Dear colleague,

AlGaN particles above the hot wafer of your close-coupled showerhead approach the height

$$h=\sqrt{\frac{C\,\nu\,G}{a\,T}},\qquad G=\left|\frac{dT}{dy}\right| ,$$

while the gas carries them outward. I derive this twice: first by following one particle, then from the steady concentration of many particles.

## Conventions and common ground

The wafer is the plane $y=0$, facing up; $y$ points towards the showerhead and $r$ is the distance from the stagnation axis. $T$ is the absolute temperature, $\nu$ the kinematic viscosity of the gas and $C>0$ the dimensionless thermophoretic coefficient. I hold $\nu$, $T$, $G$ and $C$ at their near-wafer values throughout the layer considered.

The gas has constant density and flows steadily and axisymmetrically, without swirl. Its vertical velocity $v$ depends on $y$ alone. Continuity reads

$$\frac1r\frac{\partial (ru)}{\partial r}+\frac{dv}{dy}=0 ,$$

and regularity on the axis gives the radial velocity $u=-\tfrac12\,r\,dv/dy$. The wafer is treated as impermeable, so $v(0)=0$. No slip requires $u=0$ at $y=0$, hence $dv/dy=0$ there. The first term of the expansion of $v$ that can survive is therefore quadratic. For flow towards the wafer I write, with $a>0$,

$$v=-a y^2,\qquad u=a\,r\,y .$$

The coefficient $a$ has the dimension 1/(length × time). It is also the radial shear rate at the wafer divided by $r$.

Thermophoresis drives a particle down the temperature gradient. The gas cools with increasing $y$, so the drift points up, with speed

$$V=\frac{C\,\nu\,G}{T}.$$

With the properties held constant, $V$ is the same at every height in the layer.

## First derivation: following one particle

Let the drag on a particle be $\beta$ times the gas velocity minus the particle velocity. The thermophoretic force is then $\beta V$, upward, because it produces the drift speed $V$ in gas at rest. I neglect weight and particle inertia, so these two forces add to zero. The particle velocity is the gas velocity plus the upward drift:

$$\frac{dr}{dt}=a\,r\,y,\qquad \frac{dy}{dt}=V-a y^2 .$$

The vertical velocity vanishes at the positive height $h=\sqrt{V/a}$. To find out whether particles go there, write the second equation as $dy/dt=a(h^2-y^2)$ and introduce

$$q=\frac{h-y}{h+y}.$$

Differentiation gives

$$\frac{dq}{dt}=-\frac{2h}{(h+y)^2}\,\frac{dy}{dt}
=-\frac{2h\,a\,(h-y)(h+y)}{(h+y)^2}=-2ah\,q .$$

For a particle released at $y_0\ge 0$ the solution is

$$q(t)=\frac{h-y_0}{h+y_0}\,e^{-2aht},\qquad y(t)=h\,\frac{1-q(t)}{1+q(t)} .$$

The starting value of $q$ lies between $-1$ and $1$, with $-1$ excluded, so the denominator $1+q$ stays positive. As $t$ grows, $q$ tends to zero and $y$ tends to $h$. Particles released below $h$ rise towards it and particles released above $h$ sink towards it. Inserting $V$ gives

$$h=\sqrt{\frac{V}{a}}=\sqrt{\frac{C\nu G}{aT}} .$$

The particle hovers in height, but off the axis it does not stand still. At $y=h$ its radius grows as $e^{aht}$. The two equations of motion also fix the shape of the path:

$$\frac{d}{dt}\left[r^2(h^2-y^2)\right]
=2a r^2y\,(h^2-y^2)-2a r^2y\,(h^2-y^2)=0 .$$

For a release at $(r_0,y_0)$ with $r_0>0$ this means

$$y^2-h^2=\left(\frac{r_0}{r}\right)^2\left(y_0^2-h^2\right).$$

This form tells you how nearly the standoff height is reached before the particle leaves the wafer. A particle released at height $2h$ and at one fifth of the wafer radius crosses the rim at 1.06 $h$.

## Second derivation: the edge of a particle cloud

Now consider a steady concentration $n$ of equal particles, supplied from above and captured by the wafer on contact. They diffuse with constant coefficient $D$. This route locates the boundary between particle-laden and particle-free gas as $D$ tends to zero.

The particle flux is the gas velocity times $n$, plus the upward drift flux $Vn$, minus $D\nabla n$. In the steady state, without sources or sinks in the gas, its divergence is zero. The gas velocity has zero divergence and $V$ is uniform, so

$$a\,r\,y\,\frac{\partial n}{\partial r}+(V-ay^2)\frac{\partial n}{\partial y}=D\,\nabla^2 n .$$

The boundary values are $n=0$ at $y=0$ and $n\to n_\infty$ far above the wafer. Here I extend the quadratic flow law to all $y$. Neither boundary value depends on $r$, and a concentration $n(y)$ satisfies the equation if

$$D\,\frac{d^2n}{dy^2}=(V-ay^2)\,\frac{dn}{dy}.$$

This is a first-order equation for the slope. Its solution, with a constant $K$, is

$$\frac{dn}{dy}=K\exp\left[\frac{1}{D}\left(Vy-\frac{a y^3}{3}\right)\right].$$

Choose a length $\ell$ that gives the two terms in the exponent a common scale. With $y=\ell\eta$ this requires $V\ell=a\ell^3$, hence $\ell=\sqrt{V/a}$. Define

$$P=\frac{V\ell}{D},\qquad g(\eta)=\eta-\frac{\eta^3}{3}.$$

The boundary values fix $K$, and the concentration becomes

$$\frac{n(\eta)}{n_\infty}=
\frac{\displaystyle\int_0^{\eta}e^{P g(s)}\,ds}{\displaystyle\int_0^{\infty}e^{P g(s)}\,ds}.$$

It remains to find what this ratio does as $D\to0$, that is, as $P\to\infty$. Since $g'(s)=1-s^2$, the function $g$ rises from $s=0$ to $s=1$ and falls afterwards.

**Below $\eta=1$.** Take $0<\eta<b<1$. The numerator is at most $\eta\,e^{Pg(\eta)}$. The denominator is at least its part from $b$ to 1, which is at least $(1-b)e^{Pg(b)}$. Therefore

$$\frac{n(\eta)}{n_\infty}\le\frac{\eta}{1-b}\,e^{-P[g(b)-g(\eta)]}\longrightarrow 0 ,$$

because $g(b)>g(\eta)$.

**Above $\eta=1$.** Take $1<b<\eta$. For $s\ge\eta$ the curve $g$ lies on or below its tangent at $\eta$, because $g''(s)=-2s<0$. Hence

$$\int_\eta^\infty e^{Pg(s)}ds\le\int_\eta^\infty e^{P[g(\eta)-(\eta^2-1)(s-\eta)]}ds=\frac{e^{Pg(\eta)}}{P(\eta^2-1)} .$$

The full integral is at least its part from 1 to $b$, which is at least $(b-1)e^{Pg(b)}$. So

$$1-\frac{n(\eta)}{n_\infty}\le
\frac{e^{-P[g(b)-g(\eta)]}}{P(\eta^2-1)(b-1)}\longrightarrow0 .$$

The concentration thus tends to zero everywhere below $\eta=1$ and to $n_\infty$ everywhere above it. The edge of the cloud lies at

$$y=\ell=\sqrt{\frac{V}{a}}=\sqrt{\frac{C\nu G}{aT}},$$

which is the height $h$ of the first derivation.

At finite $D$ the edge is blurred. With $x=y-h$ and $V=ah^2$, the exponent in the slope, measured from its value at $h$, is

$$-\frac{ah}{D}x^2-\frac{a}{3D}x^3 .$$

The quadratic term describes a Gaussian slope of standard deviation $\sigma=\sqrt{D/(2ah)}$. The slope $dn/dy$ has its maximum at $y=h$ for every positive $D$, because $g$ has its maximum at $\eta=1$. If your scattered-light signal is proportional to $n$, look for its steepest rise: in this model, that is the standoff height. Do not look for a peak. The slope is positive at all heights, so the concentration rises steadily from the wafer upward.

## Numbers for a model showerhead

The following values describe a model, not a particular reactor or measured AlGaN particles. The wafer temperature is set to 1300 K. I assume $C=$ 0.5, $\nu=$ 200 mm²/s, $G=$ 50 K/mm, $a=$ 5 mm⁻¹ s⁻¹ and $D=$ 0.02 mm²/s.

The thermophoretic speed is then $V=$ 3.85 mm/s and the standoff height is

$$h=0.877\ \text{mm}.$$

Between the wafer and this height the temperature falls by 43.9 K, which is 3.37 % of the wafer temperature. The deviation from $h$, once small, decays with the time constant $1/(2ah)=$ 0.114 s. The particle released at $2h$ and one fifth of the wafer radius reaches the rim after 0.281 s.

The diffusion parameter is $P=$ 169, and the edge has the Gaussian width $\sigma=$ 0.0478 mm. The concentration integral gives these values of $n/n_\infty$, for the assumed $D$ and for one quarter of it:

| Height | Assumed $D$ | $D/4$ |
|---|---:|---:|
| $9h/10$ | 0.0370 | 0.0002 |
| $h$ | 0.5073 | 0.5036 |
| $11h/10$ | 0.9702 | 0.9999 |

The smaller diffusion coefficient sharpens the step about the same height.

Concentration profiles for four times the assumed $D$, for $D$ itself and for $D/4$ are compared in the plot, with $V=$ 3.85 mm/s and $a=$ 5 mm⁻¹ s⁻¹ held fixed. The edge narrows as the diffusion coefficient falls, while the steepest rise stays at $y=h$, the height at which a single particle hovers.

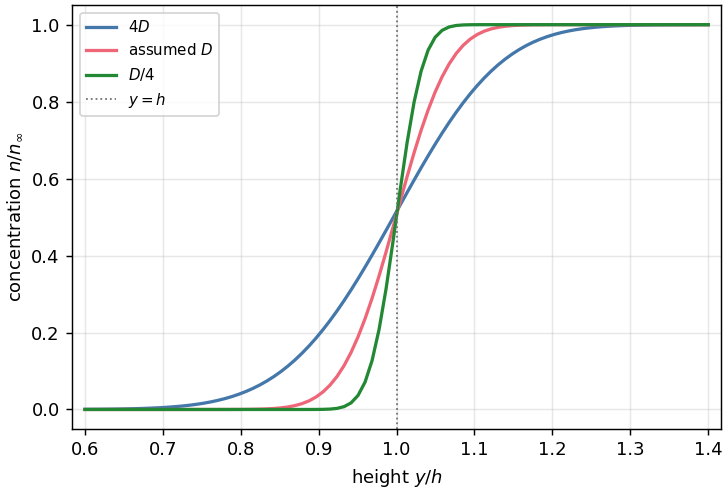

For planning a run, the square root matters. Four times the flow coefficient $a$ halves $h$ if the other quantities stay fixed; four times the temperature gradient doubles it under the same condition.

## What each route assumes

**Both routes** use the following premises:

- The gas flow is steady, axisymmetric and free of swirl, with constant density and the near-wall form $v=-ay^2$. The wafer is impermeable and the gas does not slip on it.
- $C$, $\nu$, $G$ and $T$ are constant through the layer, so $V$ is uniform. A particle therefore keeps the properties that determine $C$ while it travels.
- Weight and particle inertia are neglected, and the particles do not alter the gas flow or its temperature.

**The first route** also neglects Brownian diffusion. It needs no steady supply of particles and no concentration at a boundary. It applies to a single particle released at any $y_0\ge0$ within the layer, and it gives the time and the radial distance needed to approach $h$.

**The second route** includes diffusion with a constant $D$ and takes $D\to0$ at the end. It needs a steady, radially uniform supply from above, a wafer that captures every particle touching it, and no nucleation, coagulation or evaporation in the layer. It also extends the quadratic flow law upward without limit. In return it gives the concentration profile and the width of its edge.